\section*{How a non-uniform Dirac point raises the minimum swing of a Dirac-source transistor}

An ideal Dirac-source transistor has a minimum thermionic swing of 0.627 times the thermal limit $\ln(10)\,kT/q$. One premise behind this value is that the whole source edge has a single Dirac energy. This tutorial lets that energy vary along the edge, derives the first correction to the minimum swing, and evaluates it for a model of an n-doped graphene source feeding a p-type WSe$_2$ channel at 300~K.

\subsection*{Conventions and premises}

The channel carries holes, so all energies are hole energies: $\varepsilon=-E$, where $E$ is the electron energy. On this scale a hole needs more energy to cross a higher barrier. An n-doped source has its Fermi level above the Dirac point in electron energy, hence $\varepsilon_F<\varepsilon_D$ in hole energy. The top of the channel barrier is at $\varepsilon_b$, and its distance from the Dirac point is written as
\begin{equation}
u=\frac{\varepsilon_D-\varepsilon_b}{kT}.
\label{eq:u}
\end{equation}
A positive $u$ means that the barrier top lies between the Fermi level and the Dirac point, or below both. The Boltzmann premise in the list below selects the first case.

The model rests on these premises:
\begin{itemize}
\item The source supplies $M(\varepsilon)=C|\varepsilon-\varepsilon_D|$ modes, with constant $C$.
\item Every source mode above the barrier top is fully transmitted, and none below it is. The channel sets $\varepsilon_b$ and does not otherwise limit the mode count.
\item Holes in the source follow $\exp[-(\varepsilon-\varepsilon_F)/kT]$, which requires $\varepsilon_b-\varepsilon_F\gg kT$. Injection from the drain is left out.
\item The gate moves the barrier one to one, $d\varepsilon_b=q\,dV_G$, and leaves the source unchanged. Here $q$ is the positive elementary charge.
\end{itemize}

\subsection*{The swing with one Dirac energy}

With $x=(\varepsilon-\varepsilon_D)/kT$, the Landauer current is
\begin{equation}
I=\frac{2qC(kT)^2}{h}\,e^{-(\varepsilon_D-\varepsilon_F)/kT}J_0(u),
\qquad
J_0(u)=\int_{-u}^{\infty}|x|e^{-x}\,dx .
\label{eq:current}
\end{equation}
The factor 2 counts spin, and $C$ contains the valley count. For $u>0$ the integral splits at the Dirac point. The part from $-u$ to 0 equals $(u-1)e^u+1$, and the part above 0 equals 1. Therefore
\begin{equation}
J_0(u)=(u-1)e^u+2,\qquad \frac{dJ_0}{du}=u\,e^u .
\label{eq:J0}
\end{equation}

A more positive gate voltage raises the hole barrier, so $du=-(q/kT)\,dV_G$. The swing, taken as a positive quantity, is
\begin{equation}
S=-\frac{dV_G}{d\log_{10}I}
=\ln(10)\frac{kT}{q}\,s,
\qquad
s=\frac{J_0}{dJ_0/du}=1-\frac1u+\frac{2e^{-u}}{u}.
\label{eq:s}
\end{equation}
Its derivative is
\begin{equation}
\frac{ds}{du}=\frac{1-2(1+u)e^{-u}}{u^2}.
\end{equation}
The product $(1+u)e^{-u}$ falls steadily for $u>0$, so the derivative changes sign once, from negative to positive. The minimum is at $u_0$, with
\begin{equation}
e^{u_0}=2(1+u_0),\qquad
s_0=\frac{u_0}{1+u_0}.
\label{eq:min0}
\end{equation}
The numerical solution is $u_0=$ 1.68, which gives $s_0=$ 0.627. If the barrier top lies above the Dirac point, at $u=-v$ with $v>0$, the same integral gives $s=1+1/v$. This exceeds 1, so the minimum on the positive side is also the lowest value overall.

\subsection*{Where the single Dirac energy enters}

The mode count in Eq.~\eqref{eq:current} vanishes at one energy for the whole source edge. That is how the constant 2 arises in Eq.~\eqref{eq:J0}. This constant adds to the current but not to its derivative with respect to $u$, so it raises the swing. Any change that enlarges it while leaving the derivative alone makes the device switch less steeply.

Now divide the source edge into parallel strips that conduct independently. They share the Fermi level and the barrier top, but each has its own Dirac energy,
\begin{equation}
\varepsilon_{D,\mathrm{loc}}=\varepsilon_D+\eta\,kT .
\end{equation}
From here on, $\varepsilon_D$ is the average over the source width, so $\langle\eta\rangle=0$. Angle brackets denote this width average. The constant $C$ per unit width is the same in all strips. The offsets are bounded, $|\eta|\le b$, and the barrier is kept in the range $u\ge b$. Then no strip has its Dirac point below the barrier top.

\subsection*{Current of one strip and of the whole edge}

A strip with offset $\eta$ contributes in proportion to
\begin{equation}
J(u,\eta)=\int_{-u}^{\infty}|x-\eta|\,e^{-x}\,dx .
\end{equation}
The substitution $y=x-\eta$ turns this into the integral already solved, with $u$ replaced by $u+\eta$:
\begin{equation}
J(u,\eta)=e^{-\eta}J_0(u+\eta)
=(u+\eta-1)e^u+2e^{-\eta}.
\label{eq:strip}
\end{equation}
The width average removes the term linear in $\eta$. What remains is
\begin{equation}
\langle J\rangle=(u-1)e^u+2m,
\qquad
m=\langle e^{-\eta}\rangle .
\label{eq:avg}
\end{equation}
The entire distribution of Dirac energies thus enters through one number, $m$. Since $e^{-\eta}\ge1-\eta$, its average obeys $m\ge1$.

The derivative of Eq.~\eqref{eq:avg} with respect to $u$ is still $u\,e^u$. A strip whose Dirac point is shifted down in hole energy adds more to the constant term than a strip shifted up by the same amount removes, because $e^{-\eta}+e^{\eta}\ge2$. The swing becomes
\begin{equation}
s(u,m)=1-\frac1u+\frac{2m\,e^{-u}}{u}.
\label{eq:sm}
\end{equation}

\subsection*{The shifted minimum}

Setting the derivative of Eq.~\eqref{eq:sm} to zero gives
\begin{equation}
e^{u_m}=2m(1+u_m),
\qquad
s_{\min}=\frac{u_m}{1+u_m}.
\label{eq:minm}
\end{equation}
The second relation has the same form as for the uniform source. Non-uniformity changes the minimum swing through the position $u_m$.

To find how the position moves, take the logarithm of the first relation and differentiate:
\begin{equation}
\frac{du_m}{dm}=\frac{1+u_m}{m\,u_m}.
\label{eq:dudm}
\end{equation}
This is positive, so $u_m\ge u_0$. If $b<u_0$, the minimum therefore lies inside the permitted range $u\ge b$. The chain rule then yields
\begin{equation}
\frac{ds_{\min}}{dm}
=\frac{1}{(1+u_m)^2}\,\frac{du_m}{dm}
=\frac{1}{m\,u_m(1+u_m)} .
\label{eq:slope}
\end{equation}

\subsection*{The first correction}

Let $\sigma$ be the standard deviation of the local Dirac energy, and let $w=\sigma/kT$, so that $\langle\eta^2\rangle=w^2$. Expanding the exponential in $m$ gives
\begin{equation}
m=1+\frac{w^2}{2}-\frac{\langle\eta^3\rangle}{6}+\frac{\langle\eta^4\rangle}{24}-\cdots .
\label{eq:mexp}
\end{equation}
When a distribution of fixed shape is made narrower, the leading change is $w^2/2$. Multiplying it by the slope in Eq.~\eqref{eq:slope} at $m=1$ gives the first correction,
\begin{equation}
\boxed{\;\delta s=\frac{w^2}{2u_0(1+u_0)},
\qquad
\frac{\delta s}{s_0}=\frac12\left(\frac{\sigma}{u_0kT}\right)^2\;}
\label{eq:first}
\end{equation}

The second form has a direct reading. The length scale on the energy axis is $u_0kT$, the distance between the barrier top and the Dirac point at the optimum. The relative rise in swing is half the square of the ratio of the Dirac-energy spread to that distance. At fixed $\sigma$ it varies as $1/T^2$.

The same first-order rise follows if the barrier is held at $u_0$. Equation~\eqref{eq:sm} then gives $w^2e^{-u_0}/u_0$, and the condition $e^{u_0}=2(1+u_0)$ turns this into Eq.~\eqref{eq:first}. Re-optimising the barrier changes the minimum swing at the next order, because the derivative with respect to $u$ vanishes at $u_0$.

\subsection*{The next order}

A second differentiation of Eq.~\eqref{eq:slope}, using Eq.~\eqref{eq:dudm}, gives at $m=1$
\begin{equation}
\frac{d^2s_{\min}}{dm^2}
=-\frac{1}{u_0(1+u_0)}\,\frac{(1+u_0)^2}{u_0^2}
=-\frac{1}{u_0(1+u_0)\,s_0^2}.
\label{eq:curv}
\end{equation}
For a symmetric distribution with $\langle\eta^4\rangle=\kappa w^4$, Eqs.~\eqref{eq:mexp} and~\eqref{eq:curv} combine to
\begin{equation}
s_{\min}-s_0=\frac{1}{u_0(1+u_0)}
\left[\frac{w^2}{2}+w^4\left(\frac{\kappa}{24}-\frac{1}{8s_0^2}\right)+\cdots\right].
\label{eq:second}
\end{equation}
The first correction depends on the variance alone, while the second also depends on the shape through $\kappa$. A uniform distribution has $\kappa=9/5$. Its $w^4$ coefficient in the square bracket is −0.243, so the second term reduces the rise predicted by the first.

\subsection*{Size of the correction at 300 K}

For the n-doped source and p-type WSe$_2$ channel, take a model in which the local Dirac energy is uniformly distributed within an assumed half-width $\Delta=$ 25~meV on either side of its mean. Then
\begin{equation}
b=\frac{\Delta}{kT},\qquad
w^2=\frac{b^2}{3},\qquad
m=\frac1{2b}\int_{-b}^{b}e^{-\eta}\,d\eta=\frac{\sinh b}{b}.
\label{eq:uniform}
\end{equation}

The calculation proceeds in four steps.
\begin{enumerate}
\item The thermal energy is 25.9~meV, and the thermal limit is 59.5~mV per decade. The uniform source has a minimum swing of 37.3~mV per decade.
\item The scaled half-width is $b=$ 0.967, which is below $u_0$ as required. The standard deviation is $\sigma=$ 14.4~meV, so $w^2=$ 0.312.
\item Equation~\eqref{eq:first} gives $\delta s=$ 0.0347. The swing rises by 2.06~mV per decade, or 5.53 percent of the minimum for a uniform source.
\item Without the expansion, Eq.~\eqref{eq:uniform} gives $m=$ 1.16, and Eq.~\eqref{eq:minm} gives $u_m=$ 1.91 and $s_{\min}=$ 0.657. The full rise is 1.80~mV per decade.
\end{enumerate}

The first correction overstates the full rise in this model. Including the next term from Eq.~\eqref{eq:second} changes the estimate to 1.75~mV per decade, which is closer to the full value. The optimum barrier top also moves away from the mean Dirac point by 6.09~meV.

The plot below shows the full rise in minimum swing and its two estimates against the half-width $\Delta$ of the uniform distribution, with the temperature held at 300~K. The three curves merge for small $\Delta$. As $\Delta$ grows, the first correction runs above the full rise, while the estimate with the next term stays closer and falls below it.

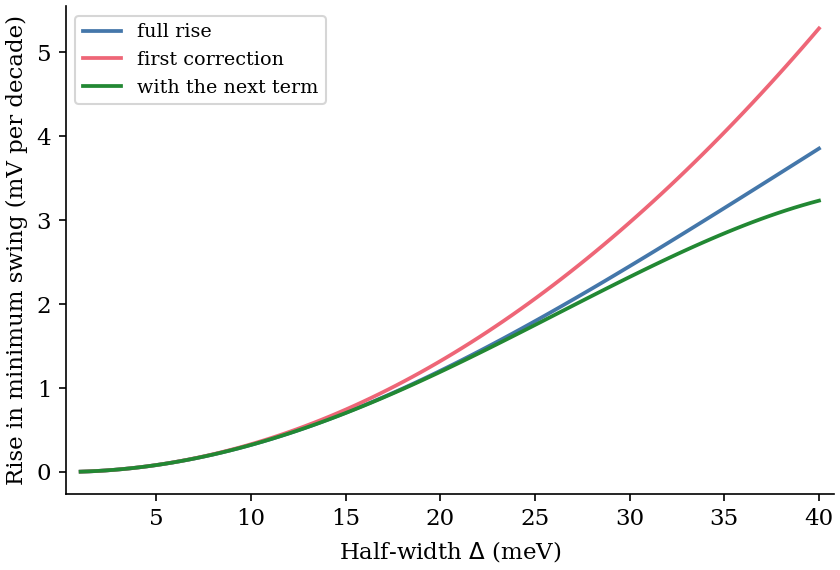

The Boltzmann premise can be checked at this optimum. Let the mean Dirac point lie an assumed 0.2~eV from the source Fermi level. The Boltzmann factor exceeds the Fermi function by the fraction $\exp[-(\varepsilon-\varepsilon_F)/kT]$. Among the transmitted states this fraction is largest at the barrier top, where it is 0.296 percent.

The table repeats the calculation for two further assumed half-widths. Swings and their changes are in mV per decade.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\Delta$ (meV) & $\sigma$ (meV) & first correction & full rise & minimum swing\\
\hline
10 & 5.77 & 0.330 & 0.322 & 37.6\\
25 & 14.4 & 2.06 & 1.80 & 39.1\\
40 & 23.1 & 5.28 & 3.85 & 41.2\\
\hline
\end{tabular}
\end{center}

\subsection*{A bound when the distribution is unknown}

Suppose that the half-width is known but the shape of the distribution is not. The function $e^{-\eta}$ is convex, so between $-b$ and $b$ it lies on or below the straight line through its end values:
\begin{equation}
e^{-\eta}\le\cosh b-\frac{\eta}{b}\sinh b .
\end{equation}
Averaging with $\langle\eta\rangle=0$ gives $m\le\cosh b$. Equality holds when half of the width has $\eta=-b$ and the other half has $\eta=b$. Since Eq.~\eqref{eq:slope} is positive, this two-level source has the highest minimum swing for the given half-width.

For $\Delta=$ 25~meV the bound is $m\le$ 1.51. The minimum swing then lies between 37.3 and 41.5~mV per decade for every distribution within that half-width.

\subsection*{From a swing allowance to a uniformity target}

Equation~\eqref{eq:first} can be solved for the spread that uses up a chosen relative allowance $r=\delta s/s_0$:
\begin{equation}
\sigma=u_0\,kT\sqrt{2r}.
\label{eq:target}
\end{equation}
For an allowance of 5 percent at 300~K, the first-order target is $\sigma=$ 13.7~meV. Halving the allowed spread reduces the first correction by a factor of four.